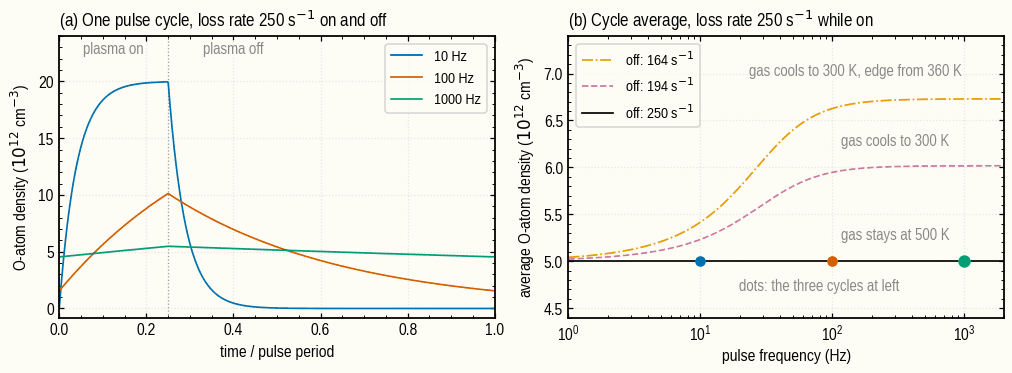

Start with the blue curve on the left. This is a model of oxygen atoms in a pulsed oxygen plasma: a constant source while the power is on, none while it is off, and loss at the walls at 250 per second throughout. The plasma is on for a quarter of each period. At 10 Hz that is long enough for the density to level off at 20, in the units of the axis. On that shelf, production equals loss, so the source makes $250\times20=5000$ of these units per second.

Now the orange curve. The horizontal axis counts fractions of a period, so at 100 Hz the stretch right of the dotted line lasts only 7.5 ms. Read the height at the dotted line and again at the right edge. Take the logarithm of their ratio and divide by 7.5 ms. You get roughly 250 per second: the same decay as the blue one, cut short by the next pulse.

The green curve adds the balance. Its two pieces are almost straight, and the climb has a third of the time that the descent has. To close the cycle, it must therefore be three times as steep. With density $n$, loss rate $k$ and source $G_0$, the climb goes at $G_0-kn$ and the descent at $kn$:

$$G_0-kn=3kn \quad\Rightarrow\quad n=\frac{G_0}{4k}.$$

That is a quarter of the blue shelf, and the green line hovers there.

What about the other two, which swing so widely? In any repeating cycle, the atoms made equal the atoms lost, and the atoms lost are $k$ times the area under the curve. All three cycles have the same average production, so all three enclose the same area on this axis. Go to the right panel: there are the three averages, as dots on the black line.

Next, let the gas cool when the power goes off. Slower atoms reach the wall less often, and the loss rate in the dark drops to 194 per second. That is the dashed curve. The model makes the gas jump between 500 K and 300 K at once, which is a severe case.

Stand at the blue dot and ask how far above it the dashed curve should run. Each pulse makes $5000\times0.025=125$ units of atoms. Only the 20 present at switch-off are lost in the dark, which is 16%. Each atom lost there now accounts for $1/194$ s of area instead of $1/250$ s, or 29% more. So the average should rise by $0.16\times0.29$, close to 5%. Check it against the axis.

This also explains the left end of the panel. At 1 Hz hardly any of the atoms are lost in the dark, so the loss rate there hardly counts. Towards the right, more and more of the loss happens after switch-off, and the curve climbs.

Then it flattens. With very short periods the density barely moves during a cycle, and the atoms feel the time average of the two loss rates:

$$0.25\times250+0.75\times194=208\ \mathrm{s^{-1}}.$$

Average production is 1250 units per second. Divide by 208 and compare with the dashed plateau.

The top curve adds one more piece of physics. While the plasma is on, the gas beside the wall is cooler than the average, about 360 K, and therefore denser, so more atoms strike the wall. After switch-off the whole gas settles at 300 K and that crowding disappears. The loss rate falls further than slower motion alone would bring it.

For this curve, work backwards. Cover the legend. Divide the height at the far left by the height of the plateau; that gives the time-averaged loss rate as a fraction of the rate with the plasma on. Subtract 0.25, divide by 0.75, multiply by 250. Now uncover the legend.

That worked because the model keeps the same two loss rates at every frequency. In a real chamber, fast pulsing may leave the gas no time to cool and reheat. It then stays lukewarm, with one middling loss rate throughout, and the plateau can look the same. To measure the loss in the dark, do what you did with the orange curve: compare two heights after switch-off, at one frequency. You need only their ratio and the time between them, so a detector with no absolute calibration will do.